The Brillouin–Wigner series for the energy and the state

1. At “H = H₀ + V”: what is assumed.

H₀ and V are Hermitian operators on a space of finite dimension, so every sum over states is finite. H₀ has orthonormal eigenvectors φₖ with eigenvalues Eₖ, k = 0, 1, 2, …, and we write Vₖₗ = ⟨φₖ|V|φₗ⟩ and Hₖₗ = ⟨φₖ|H|φₗ⟩. The vector φ₀ is the reference state. A prime on a sum excludes the value 0 from each index. We seek a solution of Hψ = Eψ under two premises:

(A) ⟨φ₀|ψ⟩ ≠ 0.

(B) E ≠ Eₖ for every k ≠ 0.

2. At “⟨φ₀|ψ⟩ = 1”: why this may be imposed.

The eigenvalue equation is homogeneous, so by (A) we may divide ψ by ⟨φ₀|ψ⟩. This is intermediate normalisation. Introduce the projectors P = |φ₀⟩⟨φ₀| and Q = 1 − P, and call the range of Q the Q space. Then

ψ = φ₀ + Qψ,  ⟨ψ|ψ⟩ = 1 + ‖Qψ‖².  (1)

The weight of φ₀ in the state normalised to unity is therefore w = 1/⟨ψ|ψ⟩.

3. At “project the equation”: one equation becomes two.

Write Hψ = Eψ as (E − H₀)ψ = Vψ. Take the scalar product with φ₀. Since H₀ is Hermitian, the left side becomes (E − E₀)⟨φ₀|ψ⟩ = E − E₀, and

E = E₀ + ⟨φ₀|V|ψ⟩.  (2)

Next apply Q, which commutes with H₀ because φ₀ is an eigenvector of H₀:

(E − H₀)Qψ = QVψ.  (3)

Since P + Q = 1, equations (2) and (3) together are equivalent to the eigenvalue equation.

4. At “T₀ = Q/(E − H₀)”: what the fraction means.

For a trial energy z different from every Eₖ with k ≠ 0, define

T₀(z) = Σ′ₖ |φₖ⟩⟨φₖ|/(z − Eₖ).  (4)

This operator inverts z − H₀ in the Q space and annihilates φ₀, so it has no pole from the reference state. Acting on each φₖ shows that T₀(z)(z − H₀) = Q and T₀Q = T₀. By (B) we may apply T₀(E) to (3), which gives Qψ = T₀(E)Vψ. With (1),

ψ = φ₀ + T₀(E)Vψ.  (5)

5. At “iterate”: the remainder.

Substitute (5) into its own right side. Each substitution turns the last term (T₀V)ⁿψ into (T₀V)ⁿφ₀ + (T₀V)ⁿ⁺¹ψ. By induction, for every N ≥ 1 and with T₀ = T₀(E),

ψ = φ₀ + T₀Vφ₀ + … + (T₀V)^(N−1) φ₀ + (T₀V)^N ψ.  (6)

Insert this into (2):

E = f_N(E) + ⟨φ₀|V(T₀V)^N|ψ⟩,  (7)

where

f_N(z) = E₀ + ε₁(z) + … + ε_N(z),  εₙ(z) = ⟨φ₀|V[T₀(z)V]ⁿ⁻¹|φ₀⟩.

The order n counts the explicit factors V. Writing out each T₀ by (4) gives

ε₁ = V₀₀,

ε₂(z) = Σ′ₖ |V₀ₖ|²/(z − Eₖ),

ε₃(z) = Σ′ₖₗ V₀ₖVₖₗVₗ₀/[(z − Eₖ)(z − Eₗ)].

The terms with k = l belong to the double sum. Equations (6) and (7) place no condition on the size of V.

6. At “+ …”: when the remainder vanishes.

Take z real and below every Eₖ with k ≠ 0. Define

S = Σ′ₖ |φₖ⟩⟨φₖ|/√(Eₖ − z),  K = SVS,  b = SVφ₀.

Then T₀ = −S², and K is Hermitian. Let κⱼ be the eigenvalues of K in the Q space, bⱼ the components of b along its orthonormal eigenvectors, and ρ(z) the largest |κⱼ|. Regrouping the factors gives

(T₀V)ⁿ = −S(−K)ⁿ⁻¹SV for n ≥ 1,  (8)

and hence

εₙ = −⟨b|(−K)ⁿ⁻²|b⟩ = −Σⱼ |bⱼ|²(−κⱼ)ⁿ⁻² for n ≥ 2.  (9)

The energy series is thus a finite sum of geometric series. We now add a third premise:

(C) At the energy considered, z < Eₖ for every k ≠ 0, and ρ(z) < 1.

If (C) holds at z = E, then by (8) the remainder in (6) has a norm of at most ‖S‖ ‖SVψ‖ ρ^(N−1), which tends to zero. The remainder in (7) vanishes with it. The result is the pair of Brillouin–Wigner series

ψ = Σₙ [T₀(E)V]ⁿφ₀ (n = 0, 1, 2, …)
= φ₀ + Σ′ₖ φₖVₖ₀/(E − Eₖ) + Σ′ₖₗ φₖVₖₗVₗ₀/[(E − Eₖ)(E − Eₗ)] + …,  (10)

E = E₀ + V₀₀ + Σ′ₖ |V₀ₖ|²/(E − Eₖ) + Σ′ₖₗ V₀ₖVₖₗVₗ₀/[(E − Eₖ)(E − Eₗ)] + ….  (11)

The denominators contain the eigenvalue E itself. Equation (11) is therefore an implicit equation for E, and its solution is the energy to be inserted in (10). Each term of (10) after the first lies in the Q space, so every partial sum keeps intermediate normalisation.

If instead some κⱼ with |κⱼ| ≥ 1 has bⱼ ≠ 0, equation (9) gives |εₙ| ≥ |bⱼ|² for all even n, and the energy series diverges.

7. At “partitioning”: the sum in closed form.

For any z that is not an eigenvalue of QHQ in the Q space, let T(z) invert z − QHQ in that space and annihilate φ₀. Define

χ(z) = φ₀ + T(z)Vφ₀,  f(z) = H₀₀ + ⟨φ₀|VT(z)V|φ₀⟩,  (12)

with H₀₀ = E₀ + V₀₀. Under (C) we have, in the Q space,

QHQ − z = S⁻¹(1 + K)S⁻¹,  (13)

and so T = −S(1 + K)⁻¹S. Expanding (1 + K)⁻¹ = 1 − K + K² − … and comparing with (8) and (9) shows that χ(E) and f(E) are the sums of (10) and (11).

It remains to show that a root of z = f(z) solves the eigenvalue problem. The Q component of (H − z)χ is QVφ₀ + (QHQ − z)TVφ₀ = 0, and its component along φ₀ is f(z) − z. Hence

(H − z)χ(z) = [f(z) − z]φ₀.  (14)

Every root is thus an eigenvalue of H, with eigenvector χ. Conversely, (3) can be rearranged to (E − QHQ)Qψ = QVφ₀. An eigenvector that obeys (A) therefore equals χ(E) whenever T(E) exists, and (2) then reads E = f(E). Neither direction uses (C).

8. At “the norm of ψ”: it is a slope.

The spectral decomposition of T gives dT/dz = −T². For real z the operator T is Hermitian, so

f′(z) = −‖T(z)Vφ₀‖² ≤ 0.

Comparison with (1) and (12) gives

⟨ψ|ψ⟩ = 1 − f′(E),  w = 1/[1 − f′(E)].  (15)

For z not an eigenvalue of H, apply the resolvent (z − H)⁻¹ to (14) and take the scalar product with φ₀. Since ⟨φ₀|χ⟩ = 1,

⟨φ₀|(z − H)⁻¹|φ₀⟩ = 1/[z − f(z)].  (16)

The roots of the implicit equation are poles of this resolvent element, and the residue at each is the weight w.

9. At “solve for E”: which root is the ground state.

Let μ be the lowest eigenvalue of QHQ in the Q space, and add the premise

(D) H₀₀ < μ.

For z < μ the function g(z) = z − f(z) is continuous, has slope g′ ≥ 1 by comment 8, and tends to −∞ as z → −∞. In this range T is negative definite in the Q space, so f(z) ≤ H₀₀ and in particular g(H₀₀) ≥ 0. Hence g has one and no more than one zero below μ, and this zero lies at or below H₀₀.

An eigenvector of H orthogonal to φ₀ lies in the Q space and has an energy of at least μ. Every eigenvalue below μ therefore obeys (A) and is a zero of g. The zero just found is consequently the ground-state energy, and E denotes it from here on.

10. At “stop at order N”: sign and size of the error.

Let z_N solve the truncated equation z = f_N(z), and suppose that (C) holds at z_N. Then 1 + K is positive definite, so (13) gives z_N < μ. Summing the geometric tails in (9) yields

g(z_N) = f_N(z_N) − f(z_N) = Σⱼ |bⱼ|²(−κⱼ)^(N−1)/(1 + κⱼ).  (17)

By the mean value theorem, g(z_N) = g′(ξ)(z_N − E) for some ξ between z_N and E. Since g′(ξ) ≥ 1, the error z_N − E has the sign of (17) and obeys

|z_N − E| ≤ B_N = ‖b‖² ρ^(N−1)/(1 − ρ),  (18)

with b and ρ evaluated at z_N.

For odd N no term of (17) is negative, so z_N ≥ E. If QVQ is positive semidefinite, so is K. For even N no term is then positive, and z_N ≤ E. In that case successive orders bracket the ground-state energy.

11. At “order n”: it is not a power of the coupling.

Let E₀ lie below every other Eₖ, and replace V by λV. For small λ, (C) holds near z = E₀, and the implicit function theorem gives a root E = E₀ + λV₀₀ + O(λ²). Each denominator then expands as

1/(E − Eₖ) = 1/(E₀ − Eₖ) − λV₀₀/(E₀ − Eₖ)² + O(λ²).

Inserting this into (11) gives Σ′ₖ |V₀ₖ|²/(E₀ − Eₖ) as the coefficient of λ², and

Σ′ₖₗ V₀ₖVₖₗVₗ₀/[(E₀ − Eₖ)(E₀ − Eₗ)] − V₀₀ Σ′ₖ |V₀ₖ|²/(E₀ − Eₖ)²

as the coefficient of λ³. These are the Rayleigh–Schrödinger coefficients. The subtracted term comes from the energy dependence of ε₂, which thus contributes beyond λ².

12. With numbers: the ground state of Li⁺.

Take two nonrelativistic electrons and a fixed point nucleus of charge Z = 3. Energies are in hartree and lengths in bohr:

H₀ = −∇₁²/2 − Z/r₁ − ∇₂²/2 − Z/r₂,  V = 1/r₁₂.

As the assumed model, restrict H to the three singlet configurations φ₀ = 1s², φ₁ = 2s² and φ₂ = 3s², built from hydrogenic orbitals of charge Z. All numbers below belong to this model. The unperturbed energies Eₖ = −Z²/(k + 1)² are -9.00, -2.25 and -1.00.

With x = Zr, the reduced radial functions, normalised to ∫uₖ² dx = 1, are

u₀ = 2x e^(−x),

u₁ = x(1 − x/2) e^(−x/2)/√2,

u₂ = 2x(1 − 2x/3 + 2x²/27) e^(−x/3)/√27.

Because s orbitals are spherical, 1/r₁₂ may be replaced by its angular average 1/max(r₁, r₂). The regions r₁ > r₂ and r₂ > r₁ contribute equally, so

Vₖₗ = 2Z ∫₀^∞ dx [uₖ(x)uₗ(x)/x] ∫₀^x dy uₖ(y)uₗ(y).

The integrals give

V₀₀ = 1.875,  V₁₁ = 0.45117,  V₂₂ = 0.19922,

V₀₁ = 0.065844,  V₀₂ = 0.017303,  V₁₂ = 0.022428.

Here H₀₀ = -7.125 lies below μ = -1.799, so (D) holds. Also V₁₁ > 0 and V₁₁V₂₂ > V₁₂², so QVQ is positive definite in the Q space. Inverting the 2 × 2 matrix z − QHQ turns (12) into

f(z) = H₀₀ + [V₀₁²(z − H₂₂) + V₀₂²(z − H₁₁) + 2V₀₁V₁₂V₀₂]/[(z − H₁₁)(z − H₂₂) − V₁₂²].

The root of z = f(z) below μ is E = -7.12585968, equal to the lowest eigenvalue of the 3 × 3 matrix of H. It lies below E₁ and E₂, and ρ(E) = 0.0928, so (C) holds and both series converge.

The truncated equations have the following roots between −8 and −7, each of which satisfies (C):

N = 1: z₁ = -7.12500000, z₁ − E = 8.60 × 10⁻⁴, B₁ = 0.00103

N = 2: z₂ = -7.12593801, z₂ − E = −7.83 × 10⁻⁵, B₂ = 9.60 × 10⁻⁵

N = 3: z₃ = -7.12585245, z₃ − E = 7.22 × 10⁻⁶, B₃ = 8.91 × 10⁻⁶

N = 4: z₄ = -7.12586035, z₄ − E = −6.69 × 10⁻⁷, B₄ = 8.27 × 10⁻⁷

N = 5: z₅ = -7.12585962, z₅ − E = 6.20 × 10⁻⁸, B₅ = 7.67 × 10⁻⁸

The odd orders lie above E, the even orders lie below it, and each error respects (18). The ratio of the last two errors is −0.0927, close to −ρ(E).

Compared with its bound B_N on a logarithmic scale, the error |z_N − E| for Z = 3 lies just below it at each order from N = 1 to 5, the bound being larger by a factor of 1.20 at the first order and 1.24 at the fifth. The errors closely follow the straight line |z₁ − E| ρ(E)^(N−1), so each further order reduces the error by a factor of about 11.

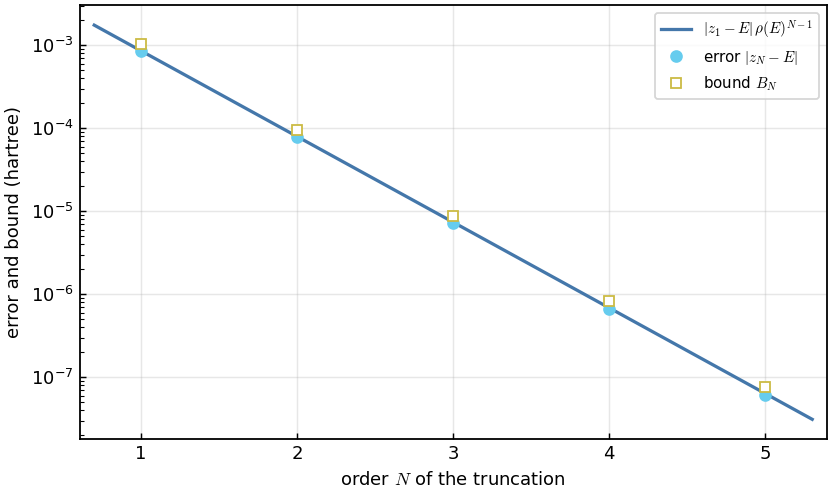

For the state, write ψ = φ₀ + c₁φ₁ + c₂φ₂ and evaluate (10) at E:

through n = 1: c₁ = −0.013504, c₂ = −0.0028247

through n = 2: c₁ = −0.012241, c₂ = −0.0026834

sum, from (12): c₁ = −0.012349, c₂ = −0.0026919

The summed coefficients give c₁² + c₂² = 1.60 × 10⁻⁴, which equals −f′(E), as (15) requires. The weight of 1s² in the model ground state is w = 0.999840.